Student: A time-to-digital converter rounds each photon arrival time to a bin, sometimes upward and sometimes downward. Why should the centroid of a large histogram miss the true arrival time at all?

Lecturer: The balance between upward and downward rounding depends on where the arrival time lies within its bin. We can calculate the imbalance from four premises.

First, a single target rests at distance z, and light travels to it and back at speed c. Time is counted from the centre of the emitted pulse, so the true arrival time is t₀ = 2z/c.

Second, each detection reaches the converter at a time T = t₀ + u, where the jitter u has the Gaussian density

g(u) = exp(−u²/(2s²)) / (s√(2π)).   (1)

Its mean is zero, and its standard deviation s > 0 does not depend on t₀. The jitters of different detections are independent. The model has no background counts, no dark counts and no loss of detections to dead time.

Third, the bins have a common width W, and their edges lie at the times kW for all integers k, in the same places for every pulse. An arrival with kW ≤ T < (k + 1)W is reported as the middle of its bin, Q(T) = (k + ½)W.

Fourth, we estimate t₀ by the centroid X of a histogram containing a fixed number N of detections. If bin k holds Nₖ of them,

X = (1/N) Σₖ Nₖ (k + ½)W = [Q(T₁) + Q(T₂) + …]/N,   (2)

so the centroid is the mean of the N readings. Sums over k run over all integers, and integrals without limits run over the whole real line.

Student: The laser pulse has a duration, and the detector electronics add timing noise. How can one number s describe both?

Lecturer: Take the pulse to be Gaussian in time with standard deviation sₚ, and the electronic timing error to be an independent Gaussian variable with zero mean and standard deviation sₑ. A sum of independent Gaussian variables is Gaussian, and their variances add. The full width at half maximum τ of the pulse follows from exp(−(τ/2)²/(2sₚ²)) = ½. Hence

s² = sₚ² + sₑ²,   sₚ = τ / (2√(2 ln 2)).   (3)

Student: I can still make N as large as I like. Why does the averaging not remove the error?

Lecturer: Write E for the expectation over the jitter, M(t₀) = E[Q(T)] for the mean of one reading, and v(t₀) for its variance. The variance is finite because |Q(T) − t₀| ≤ |u| + W/2. Define the bias as

b(t₀) = M(t₀) − t₀.   (4)

By (2), the centroid has expectation M for every N. Because the readings are independent, its variance is v/N. Split X − t₀ into (X − M) + b and square it; the cross term has zero expectation, leaving

E[(X − t₀)²] = b² + v/N.   (5)

Increasing N reduces the second term and leaves the first unchanged. By the law of large numbers the centroid converges to t₀ + b.

Student: Then we need M, and I can write that down without more theory. With Φ the cumulative distribution function of the standard normal variable, the probability of bin k and the mean reading are

Pₖ = Φ(((k + 1)W − t₀)/s) − Φ((kW − t₀)/s),
M(t₀) = W Σₖ (k + ½) Pₖ.   (6)

What is left to derive?

Lecturer: We still have to extract how the bias depends on t₀ and on s. For that, define the rounding error e(t) = Q(t) − t. In the bin that starts at zero,

e(t) = W/2 − t   for 0 ≤ t < W.   (7)

Advancing t by W advances Q by W, so e(t + W) = e(t). The error is therefore a sawtooth that falls from W/2 towards −W/2 across each bin and jumps back at each edge. One reading obeys

Q(T) − t₀ = u + e(t₀ + u).   (8)

The jitter has zero mean, so the expectation of (8) is

b(t₀) = ∫ g(u) e(t₀ + u) du.   (9)

The bias is the sawtooth smoothed by the jitter density. Replacing t₀ by t₀ + W leaves the integrand unchanged, so the bias is periodic with period W.

Student: But the sawtooth averages to zero over a bin. Why does (9) not vanish with it?

Lecturer: That average gives equal weight to all positions in the bin, whereas (9) weights them with a Gaussian centred on t₀. Put t₀ inside a bin and let s tend to zero. The probability of that bin tends to one, and b tends to e(t₀), which is nonzero unless t₀ is the bin centre. To follow the bias as s grows, we resolve the sawtooth into harmonics and smooth each one.

For integer n set ωₙ = 2πn/W, and define the Fourier coefficients by

eₙ = (1/W) ∫₀ᵂ e(t) exp(−iωₙt) dt.   (10)

Your zero average says that e₀ = 0. For n ≠ 0 the exponential integrates to zero over a period, so the constant W/2 in (7) contributes nothing. Integration by parts gives, for the other term,

∫₀ᵂ (−t) exp(−iωₙt) dt = W exp(−iωₙW)/(iωₙ) − (1/(iωₙ)) ∫₀ᵂ exp(−iωₙt) dt.

The last integral is again zero, and exp(−iωₙW) = 1. Dividing by W leaves

eₙ = 1/(iωₙ) = W/(2πin).   (11)

Student: Those coefficients fall off as 1/n, so the series is not absolutely convergent, and the sawtooth has jumps. What entitles you to put that series into (9) and integrate it term by term?

Lecturer: We can avoid that operation by calculating the Fourier coefficients bₙ of the bias itself, defined as in (10). Inserting (9) gives

bₙ = (1/W) ∫₀ᵂ dt₀ exp(−iωₙt₀) ∫ du g(u) e(t₀ + u).

Since |e| ≤ W/2 and g integrates to one, the double integral converges absolutely, and Fubini's theorem lets us exchange the order. At fixed u substitute t = t₀ + u, so that exp(−iωₙt₀) = exp(iωₙu) exp(−iωₙt). The variable t runs from u to u + W, a full period of the function e(t) exp(−iωₙt). Its integral, divided by W, is therefore eₙ for every u. Thus

bₙ = eₙ G(ωₙ),   where G(ω) = ∫ g(u) exp(iωu) du.   (12)

Each harmonic of the sawtooth is multiplied by the Fourier transform of the jitter density at that harmonic's frequency.

To find G, note from (1) that u g(u) = −s² g′(u). We may differentiate G under the integral because |u| g(u) is integrable. Integrating by parts afterwards, with g vanishing at infinity, gives

dG/dω = i ∫ u g(u) exp(iωu) du = −i s² ∫ g′(u) exp(iωu) du = −s²ω G.

The solution with G(0) = 1 is

G(ω) = exp(−s²ω²/2).   (13)

At ω = ωₙ the exponent is −2π²n²s²/W². Introduce the abbreviation

q = exp(−2π²s²/W²),   (14)

which lies between 0 and 1, so that G(ωₙ) = q^(n²).

Student: Now you have the coefficients of b. That alone does not show that their series adds up to b at every point.

Lecturer: It does once we add two facts. The first is that b is continuous. Writing (9) as ∫ e(t) g(t − t₀) dt shows that a shift δ of t₀ changes b by at most (W/2)|δ| ∫ |g′(u)| du, which tends to zero with δ. The second is that the coefficients bₙ are absolutely summable, because of the factor q^(n²). Their series therefore converges uniformly to a continuous periodic function with those same coefficients. By the uniqueness theorem for Fourier series, two continuous periodic functions with the same coefficients are equal.

Now combine the terms n and −n. They share the factor q^(n²), and

[exp(iωₙt₀) − exp(−iωₙt₀)]/(iωₙ) = 2 sin(ωₙt₀)/ωₙ = (W/(πn)) sin(2πnt₀/W).

With Σₙ denoting a sum over n = 1, 2, 3, … from here on, the result is

b(t₀) = (W/π) Σₙ (1/n) exp(−2π²n²s²/W²) sin(2πnt₀/W).   (15)

It holds under the four premises for every t₀ and every s > 0. Its leading term is A sin(2πt₀/W), with amplitude

A = (W/π) exp(−2π²s²/W²) = Wq/π.   (16)

Student: A lost minus sign would reverse that whole curve. Does the sign agree with the rounding rule?

Lecturer: The leading term is positive in the first half of a bin and negative in the second half. It thus moves the centroid towards the bin centre, as the sawtooth (7) does. Every term of (15) vanishes at the bin centres and at the bin edges. At those positions the bins lie symmetrically about t₀, so the probabilities (6) pair off and their centroid is t₀.

The distance estimate is cX/2, so its bias is Δz = cb/2. Substituting t₀ = 2z/c in (15) gives

Δz = (cW/(2π)) Σₙ (q^(n²)/n) sin(4πnz/(cW)).   (17)

The distance bias is periodic in target position, with period cW/2 and leading amplitude cA/2.

Student: I object to treating A as the size of the bias. As s tends to zero, A tends to W/π, but the sawtooth reaches W/2. How much do the other harmonics contribute?

Lecturer: We can bound all of them together. For every integer n ≥ 2 we have 1/n ≤ ½, and also

n² − [4 + 5(n − 2)] = (n − 2)(n − 3) ≥ 0.

Since q < 1, it follows that q^(n²) ≤ q⁴ (q⁵)^(n − 2). Bound each sine by one and sum the geometric series:

|b(t₀) − A sin(2πt₀/W)| ≤ (W/π) q⁴/(2(1 − q⁵)) = ρA,

where

ρ = q³/(2(1 − q⁵)).   (18)

Let B be the largest value of |b| over a period. The bound shows that |b| nowhere exceeds (1 + ρ)A. At t₀ = W/4 the leading sine equals one, so b is at least (1 − ρ)A there. Therefore

(1 − ρ)A ≤ B ≤ (1 + ρ)A.   (19)

In your limit q tends to one and ρ grows without bound, so (19) does not tie B to A. As s increases, both A and ρ decrease.

For jitter of half a bin, s = W/2, equations (14) and (16) give q = exp(−π²/2) = 0.00719 and

A = 0.0023 W,   ρ = 1.9 × 10⁻⁷.

The peak bias then equals the leading amplitude to within that fraction ρ. For any larger s, the upper bound in (19) is smaller still.

Student: Half a bin in which measure of width? A pulse has a standard deviation and a full width at half maximum, and they differ.

Lecturer: It is the standard deviation of the total jitter that must equal W/2. By (3), that distribution has a full width at half maximum of 1.18 W. If the full width at half maximum is W/2 instead, then s = 0.212 W and the leading amplitude is 0.131 W. The difference is large because s enters the exponent of (16) squared.

Student: If noise suppresses the bias, why not add random numbers to the stored readings?

Lecturer: Adding a zero-mean random number to Q(T) leaves its expectation M unchanged, and so leaves b unchanged. The suppression in (12) arises because u stands inside the argument of the sawtooth in (9). Added jitter must therefore act before the rounding. An independent Gaussian delay with zero mean, drawn afresh for each detection and applied ahead of the converter, adds its variance to s² in (3).

Student: The bias is a known function, though. Could I correct for it without adding any jitter?

Lecturer: You can recover t₀ from M if s and W are known, because M is strictly increasing. To see this, differentiate the bin probability in (6):

dPₖ/dt₀ = g(kW − t₀) − g((k + 1)W − t₀).

The Gaussian tails make the differentiated sum for M converge uniformly on bounded intervals, so we may differentiate it term by term. The quantity g(kW − t₀) then appears with weight k + ½ from bin k and with weight −(k − ½) from bin k − 1. These weights add to one, giving

dM/dt₀ = W Σₖ g(kW − t₀) > 0.   (20)

Together with M(t₀ + W) = M(t₀) + W, this shows that each value of M belongs to one arrival time. A finite histogram, however, supplies X in place of M. To first order in X − M, inverting the function turns that fluctuation into a time error (X − M)/(dM/dt₀). The correction therefore magnifies the fluctuation wherever the slope (20) is less than one.

Student: Then return to the uncorrected centroid. Added jitter also scatters the readings, and (16) does not count that cost. Does the total error fall at all?

Lecturer: To get one figure for all target positions, take t₀ to be uniformly distributed over a bin, and write ⟨…⟩ for that average. Square (8) and average over t₀ at fixed u. The sawtooth has zero mean over a period, so the cross term drops out. Its mean square is

(1/W) ∫₀ᵂ (W/2 − t)² dt = W²/12.

The average of the square of (8) is thus u² + W²/12, and its expectation over the jitter is s² + W²/12. By (5) with N = 1, the same quantity equals ⟨b²⟩ + ⟨v⟩. Hence

⟨v⟩ = s² + W²/12 − ⟨b²⟩.   (21)

The sines in (15) are orthogonal over a period, and each has mean square ½. Parseval's theorem gives

⟨b²⟩ = (W²/(2π²)) Σₙ q^(2n²)/n².   (22)

Let D be the root-mean-square error of the centroid, taken over both jitter and target position. Averaging (5) and inserting (21), we obtain

D² = ⟨b²⟩ + ⟨v⟩/N = (1 − 1/N)⟨b²⟩ + (s² + W²/12)/N.   (23)

By (22), ⟨b²⟩ decreases as s increases. In the last form of (23), the only term that grows with s is therefore s²/N, which falls as detections accumulate.

From (14), the derivative of q^(2n²) with respect to s² is −(4π²n²/W²) q^(2n²). Therefore

d(D²)/d(s²) = 1/N − 2(1 − 1/N) Σₙ q^(2n²).   (24)

For N = 1 the derivative equals one, so added jitter increases the error of a single reading. For N ≥ 2, note that the sum decreases steadily from infinity to zero as s increases from zero to infinity. The derivative then changes sign once, from negative to positive, and D has its minimum where

2(N − 1) Σₙ q^(2n²) = 1.   (25)

Added jitter lowers the total error until s reaches this value and raises it beyond.

Student: What does all this amount to for coarse bins of 1 ns and a laser pulse of 300 ps?

Lecturer: Take a model sensor with W = 1 ns and a Gaussian pulse whose full width at half maximum is τ = 300 ps. Assume that the electronics add no jitter, and assume N = 1000 detections per histogram. Equations (3), (14) and (16) give

s = 127 ps,   q = 0.726,   A = 231 ps.

The distance bias repeats every 150 mm of target displacement, with a leading amplitude of 34.6 mm.

Here ρ = 0.239, so (19) places the peak bias between 176 ps and 286 ps. Summing (15) at three positions in the first half of a bin gives the following values.

At t₀ = W/8, the bias is 212 ps and the leading term is 163 ps.
At t₀ = W/4, the bias is 225 ps and the leading term is 231 ps.
At t₀ = 3W/8, the bias is 123 ps and the leading term is 163 ps.

Your direct sum (6) gives the same three biases. Maximising (15) numerically gives B = 242 ps, or 36.3 mm, at 192 ps after a bin edge. The opposite bias occurs the same interval before an edge. The slope (20) is 3.13 at an edge and 0.00283 at a bin centre, so inverting M magnifies small fluctuations near the centre.

Averaged over position, the root-mean-square bias √⟨b²⟩ is 166 ps, while the random part √(⟨v⟩/N) is 8.48 ps. The bias dominates the total error D = 167 ps, which corresponds to 25.0 mm.

Now add, ahead of the converter, independent Gaussian jitter of standard deviation 483 ps, which brings s to W/2. The leading amplitude falls to 2.29 ps, or 0.343 mm. The root-mean-square bias falls to 1.62 ps and the random part rises to 18.3 ps, giving D = 18.3 ps, or 2.75 mm. The minimum (25) for this number of detections lies at s = 439 ps, where the model's total error is D = 17.4 ps, or 2.60 mm.

The total jitter s is varied in the plot, which shows the error D of (23) with its bias and random parts for W = 1 ns and N = 1000. With the pulse alone, at s = 127 ps, D is almost entirely bias, but as s grows the bias falls steeply while the random part rises slowly. Beyond their crossing, D passes through a shallow minimum at s = 439 ps and then follows the random part.

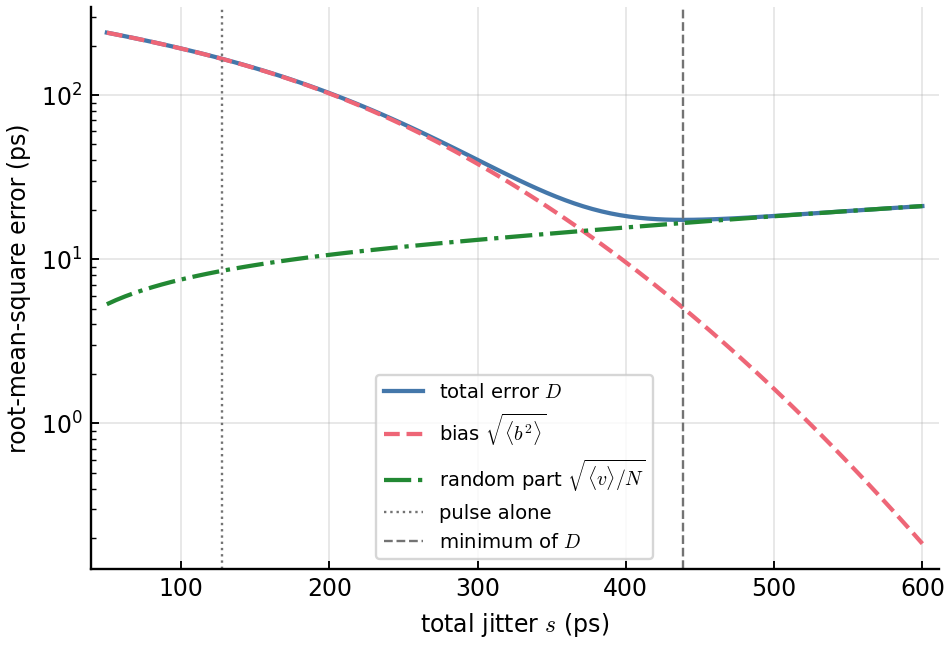

